\section*{Real pressure under a pad with Gaussian summit heights}

\textbf{Premises and conventions.}
\begin{itemize}
\item The wafer is a rigid, smooth plane. The pad is a solid, non-porous elastic body with one population of summits over its whole nominal area.
\item Each summit is a paraboloid with tip radius $R$. The summits deform independently, elastically and without friction or adhesion.
\item $E^*=E/(1-\nu^2)$ is the plane-strain modulus of the pad, with Young's modulus $E$ and Poisson ratio $\nu$.
\item There are $\eta$ summits per nominal area. Their heights $z$, measured from the mean summit plane, are Gaussian with standard deviation $\sigma$.
\item The wafer lies at separation $d=h\sigma$ above the mean summit plane. A summit with $z>d$ is compressed by $\delta=z-d$.
\item $p$ is load per nominal area. The real pressure $p_r$ is total load divided by total real contact area.
\item $\varphi(y)=e^{-y^2/2}/\sqrt{2\pi}$ is the standard normal density, and $\Gamma$ is the gamma function.
\end{itemize}

\subsection*{Problem 1. One summit}
For a paraboloid compressed by $\delta$, Hertz theory gives a contact circle of radius $a$ with $a^2=R\delta$, and the pressure
\begin{equation}
q(r)=\frac{2E^*a}{\pi R}\sqrt{1-\frac{r^2}{a^2}} .
\end{equation}
Find the load, the area and the mean pressure of the contact.

\textbf{Solution.} Put $r=at$ and integrate over the circle:
\begin{equation}
f=\frac{2E^*a}{\pi R}\,2\pi a^2\int_0^1 t\sqrt{1-t^2}\,dt
=\frac{4E^*a^3}{3R},
\end{equation}
because the integral equals $1/3$. With $a=\sqrt{R\delta}$,
\begin{equation}
f=\frac43E^*\sqrt R\,\delta^{3/2},\qquad
A_1=\pi R\delta,\qquad
\frac{f}{A_1}=\frac{4E^*}{3\pi}\sqrt{\frac{\delta}{R}} .
\end{equation}
The mean pressure of a single contact grows as the square root of its compression. A population of contacts can behave differently, since load also changes how many summits touch.

\subsection*{Problem 2. All summits}
Express $p$, the real area fraction and $p_r$ through the moments
\begin{equation}
F_s(h)=\int_0^\infty x^s\varphi(h+x)\,dx .
\end{equation}
Show that $p_r$ rises with load.

\textbf{Solution.} Write $\delta=\sigma x$. The number of summits per nominal area with scaled compression between $x$ and $x+dx$ is $\eta\,\varphi(h+x)\,dx$. Summing the loads and areas of Problem 1 gives
\begin{equation}
p=\frac43P\,F_{3/2}(h),\qquad P=\eta E^*\sqrt{R\sigma^3},
\end{equation}
\begin{equation}
\frac{A_r}{A}=\pi\eta R\sigma F_1(h),\qquad
p_r=\frac{4E^*}{3\pi}\sqrt{\frac{\sigma}{R}}\;\frac{F_{3/2}(h)}{F_1(h)} .
\end{equation}
The number of touching summits per nominal area is $n=\eta F_0(h)$. For a fixed pad, load enters $p_r$ through $h$ alone.

For the direction of the change, note that $\varphi(h+x)=\varphi(h)e^{-hx-x^2/2}$. Hence $F_{3/2}/F_1$ is the average of $\sqrt x$ under a weight proportional to $x\,e^{-hx-x^2/2}$. Differentiating this average gives
\begin{equation}
\frac{d}{dh}\frac{F_{3/2}}{F_1}=-\operatorname{Cov}(x,\sqrt x)<0 ,
\end{equation}
since $x$ and $\sqrt x$ increase together. Also $F_{3/2}$ falls as $h$ grows, because $\varphi(h+x)$ falls for every $x\ge0$ when $h>0$. A larger load therefore means a smaller $h$ and a larger $p_r$.

\subsection*{Problem 3. An exponential tail}
Replace the Gaussian above the separation $d$ by a height density $Ce^{-z/\lambda}$ per unit height, with constant $C$ and decay length $\lambda$. Find $p_r$.

\textbf{Solution.} At $z=d+\delta$ the density is $Ce^{-d/\lambda}e^{-\delta/\lambda}$. The required integrals are
\begin{equation}
\int_0^\infty\delta^{3/2}e^{-\delta/\lambda}d\delta=\frac{3\sqrt\pi}{4}\lambda^{5/2},\qquad
\int_0^\infty\delta\,e^{-\delta/\lambda}d\delta=\lambda^2 .
\end{equation}
The factor $\eta Ce^{-d/\lambda}$ appears in both load and area and cancels:
\begin{equation}
p_r=\frac{\frac43E^*\sqrt R\cdot\frac{3\sqrt\pi}{4}\lambda^{5/2}}{\pi R\lambda^2}
=E^*\sqrt{\frac{\lambda}{\pi R}} .
\end{equation}
The real pressure does not depend on load. The number of touching summits carries the same factor $e^{-d/\lambda}$, so load, real area and contact number grow in proportion. The distribution of compressions among touching summits stays fixed: as old contacts are pressed further, new shallow ones replace them in the distribution.

\subsection*{Problem 4. The Gaussian tail}
Show that at large $h$ the Gaussian acts as an exponential of decay length $\sigma/h$. Find the first correction to $p_r$ and its sign.

\textbf{Solution.} Put $x=t/h$ in the moments:
\begin{equation}
F_s=\frac{\varphi(h)}{h^{s+1}}J_s(h),\qquad
J_s(h)=\int_0^\infty t^s e^{-t}e^{-t^2/(2h^2)}dt .
\end{equation}
The factor $e^{-t}=e^{-h\delta/\sigma}$ is an exponential with $\lambda=\sigma/h$. The second factor tends to 1 at fixed $t$ as $h\to\infty$. Since $1-y\le e^{-y}\le1-y+y^2/2$ for $y\ge0$,
\begin{equation}
J_s=\Gamma(s+1)\left[1-\frac{(s+1)(s+2)}{2h^2}+O(h^{-4})\right].
\end{equation}
The bracket has the correction $-35/(8h^2)$ for $s=3/2$ and $-3/h^2$ for $s=1$. Therefore
\begin{equation}
p_r=E^*\sqrt{\frac{\sigma}{\pi Rh}}\;C(h),\qquad
C(h)=\frac{4}{3\sqrt\pi}\frac{J_{3/2}}{J_1}
=1-\frac{11}{8h^2}+O(h^{-4}),
\end{equation}
and to leading order
\begin{equation}
p_r\simeq E^*\sqrt{\frac{\sigma}{\pi Rh}}\qquad(h\to\infty).
\end{equation}
This is the result of Problem 3 with $\lambda=\sigma/h$.

The sign of the correction holds at every $h>0$. Under the weight $te^{-t}$, the function $\sqrt t$ increases and $e^{-t^2/(2h^2)}$ decreases. Chebyshev's association inequality then makes the average of their product smaller than the product of their averages, so
\begin{equation}
\frac{J_{3/2}}{J_1}<\frac{\Gamma(5/2)}{\Gamma(2)}=\frac{3\sqrt\pi}{4},
\qquad C(h)<1 .
\end{equation}
The leading form is an upper bound on the model's $p_r$ at given $h$. Moreover, lowering $h$ multiplies the weight by a further decreasing function of $t$. The same inequality shows that $C$ falls when $h$ falls. As load grows, $p_r$ thus rises by a smaller factor than $h^{-1/2}$ does.

\subsection*{Problem 5. Separation against load}
Find how $h$ depends on $p$ at light load, and hence how $p_r$ does.

\textbf{Solution.} Insert the leading form of $F_{3/2}$ in $p=\frac43PF_{3/2}$. Since $\frac43\Gamma(5/2)=\sqrt\pi$,
\begin{equation}
p=\frac{P}{\sqrt2}\,h^{-5/2}e^{-h^2/2}\left[1+O(h^{-2})\right].
\end{equation}
Let $h_0$ solve this relation without the bracket, and set $Q=P/(\sqrt2\,p)$. Then $h_0^{5/2}e^{h_0^2/2}=Q$. Raising both sides to the power $4/5$ and multiplying by $2/5$ gives
\begin{equation}
\frac{2h_0^2}{5}\,e^{2h_0^2/5}=\frac25Q^{4/5},\qquad
h_0=\sqrt{\frac52\,W\!\left(\frac25Q^{4/5}\right)},
\end{equation}
where $W$ is the principal branch of the Lambert function, defined by $We^W=$ argument. Taking logarithms instead,
\begin{equation}
h_0^2=2\ln Q-5\ln h_0 .
\end{equation}
As $p/P\to0$, the term $\ln h_0$ grows more slowly than $h_0^2$, so $h\simeq\sqrt{2\ln(P/p)}$ and
\begin{equation}
p_r\simeq E^*\sqrt{\frac{\sigma}{\pi R}}\left[2\ln\frac Pp\right]^{-1/4}
\qquad(p/P\to0).
\end{equation}
Load acts through the inverse fourth root of a logarithm.

The bound $J_{3/2}<\Gamma(5/2)$ means that the leading form overstates $p$ at given $h$. Since that form decreases with $h$, its solution satisfies $h_0>h$.

\subsection*{Problem 6. Local load exponent}
Define $m=d\ln p_r/d\ln p$ for a fixed pad. Find $m$ for any $h$ and its limit at large $h$.

\textbf{Solution.} With $y=h+x$, $F_s=\int_h^\infty(y-h)^s\varphi(y)\,dy$, so $F_s'=-sF_{s-1}$ for $s>0$. Load is proportional to $F_{3/2}$ and real pressure to $F_{3/2}/F_1$. Hence
\begin{equation}
m=1-\frac{F_1'/F_1}{F_{3/2}'/F_{3/2}}
=1-\frac{2F_0F_{3/2}}{3F_1F_{1/2}} .
\end{equation}
The powers of $h$ and the gamma functions cancel in the leading term. The corrections $(s+1)(s+2)/2$ from Problem 4 are $1$, $15/8$, $3$ and $35/8$ for $s=0,\frac12,1,\frac32$. Thus
\begin{equation}
m=\frac{1+\frac{35}{8}-3-\frac{15}{8}}{h^2}+O(h^{-4})
=\frac{1}{2h^2}+O(h^{-4}).
\end{equation}
With $h^2\simeq2\ln(P/p)$ this becomes $m\simeq1/[4\ln(P/p)]$, which agrees with the logarithmic derivative of the result of Problem 5. Since $A_r/A=p/p_r$, the real area grows with local exponent $1-m$. The limit $m\to0$ is the load-independent pressure of the exponential tail.

\subsection*{Problem 7. Solid pad at the stated load}
A solid, non-porous pad has $\sigma=5$ $\mu$m and carries $p=10$ kPa. Assume for the model $R=50$ $\mu$m, $E^*=300$ MPa and $\eta=200$ mm$^{-2}$. Find the separation and the real pressure. Then compare half, twice and four times the load.

\textbf{Solution.} \emph{Step 1: moments in closed form.} Expand $e^{-hx}$ in powers of $h$ and integrate each term against $x^se^{-x^2/2}$. The even and odd terms sum separately to
\begin{equation}
\begin{split}
F_s={}&\varphi(h)\,2^{(s-1)/2}\Big[\Gamma\big(\tfrac{s+1}{2}\big)M\big(\tfrac{s+1}{2},\tfrac12,\tfrac{h^2}{2}\big)\\
&-\sqrt2\,h\,\Gamma\big(\tfrac s2+1\big)M\big(\tfrac s2+1,\tfrac32,\tfrac{h^2}{2}\big)\Big],
\end{split}
\end{equation}
where $M(a,b,z)={}_1F_1(a;b;z)$ is Kummer's function. For the two integer orders,
\begin{equation}
F_0=\tfrac12\operatorname{erfc}(h/\sqrt2),\qquad F_1=\varphi(h)-hF_0 .
\end{equation}

\emph{Step 2: separation.} The pressure scale is $P=\eta E^*\sqrt{R\sigma^3}=4.74$ MPa. The load condition is
\begin{equation}
F_{3/2}(h)=\frac{3p}{4P},
\end{equation}
and its numerical root is $h=2.48$, or $d=12.4$ $\mu$m. The closed form of Problem 5 gives $h_0=2.61$, above $h$ as proved there.

\emph{Step 3: real pressure.} The effective decay length is $\sigma/h=2.02$ $\mu$m. The exponential-tail formula gives
\begin{equation}
E^*\sqrt{\frac{\sigma}{\pi Rh}}=34.0\ \text{MPa}.
\end{equation}
The full Gaussian moments give $p_r=29.6$ MPa, so $C(h)=0.871$. At this separation the tail formula overstates the model's real pressure by 14.8\%.

\emph{Step 4: change of load.} Repeating Steps 2 and 3 gives the table. Its area column is the real contact area in $\mu$m$^2$ per mm$^2$ of nominal area. The last column is the exponential-tail formula at the same $h$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$p$ (kPa) & $h$ & $n$ (mm$^{-2}$) & area & $p_r$ (MPa) & tail (MPa)\\
\hline
5.0 & 2.69 & 0.719 & 173 & 28.86 & 32.65\\
10.0 & 2.48 & 1.32 & 338 & 29.62 & 34.01\\
20.0 & 2.25 & 2.42 & 656 & 30.47 & 35.65\\
40.0 & 2.02 & 4.36 & 1270 & 31.45 & 37.68\\
\hline
\end{tabular}
\end{center}

Doubling the load from 10 kPa raises $p_r$ by 2.89\% and multiplies the real area by 1.94. Over the eightfold range of the table, $p_r$ rises by 8.99\%, while the tail formula rises by 15.4\%. The smaller rise of the full result follows from the fall of $C$ with $h$.

How strongly does the real pressure depend on load, and how closely does the tail formula follow it? The plot shows $p_r$ from the full moments and from the tail formula at the same $h$, against load on a logarithmic axis, with $\sigma=5$ $\mu$m, $R=50$ $\mu$m, $E^*=300$ MPa and $\eta=200$ mm$^{-2}$ held fixed. Both curves rise slowly, but the tail formula lies above the full result throughout, and the gap widens as the load grows.

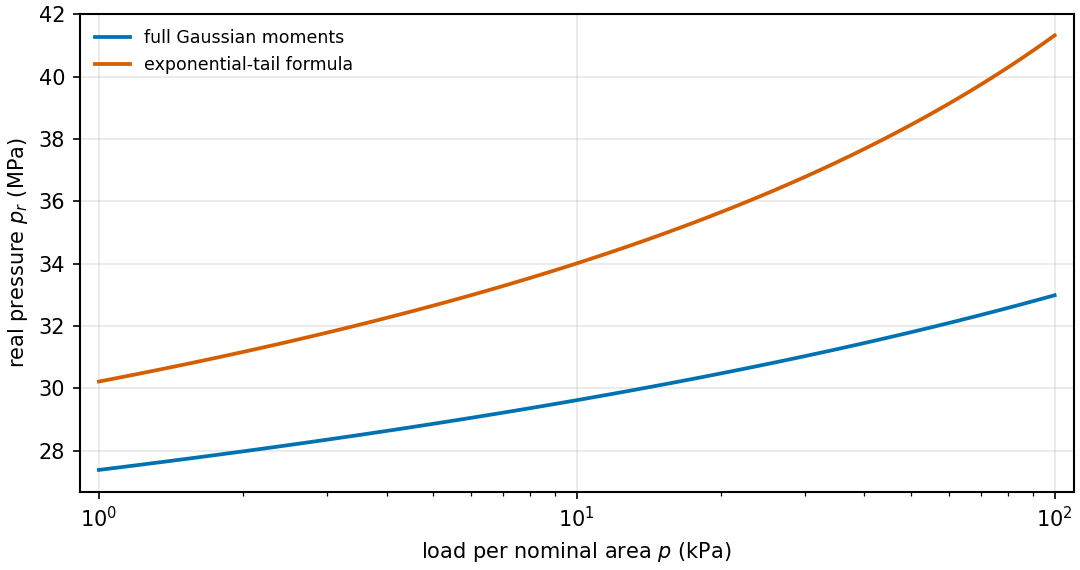

The local exponent at 10 kPa is $m=0.0392$ from the full moments, against $1/(2h^2)=0.0815$ from its leading term. In this model the added load is taken up mainly by added contact area, and the real pressure follows the slow fall of $h$.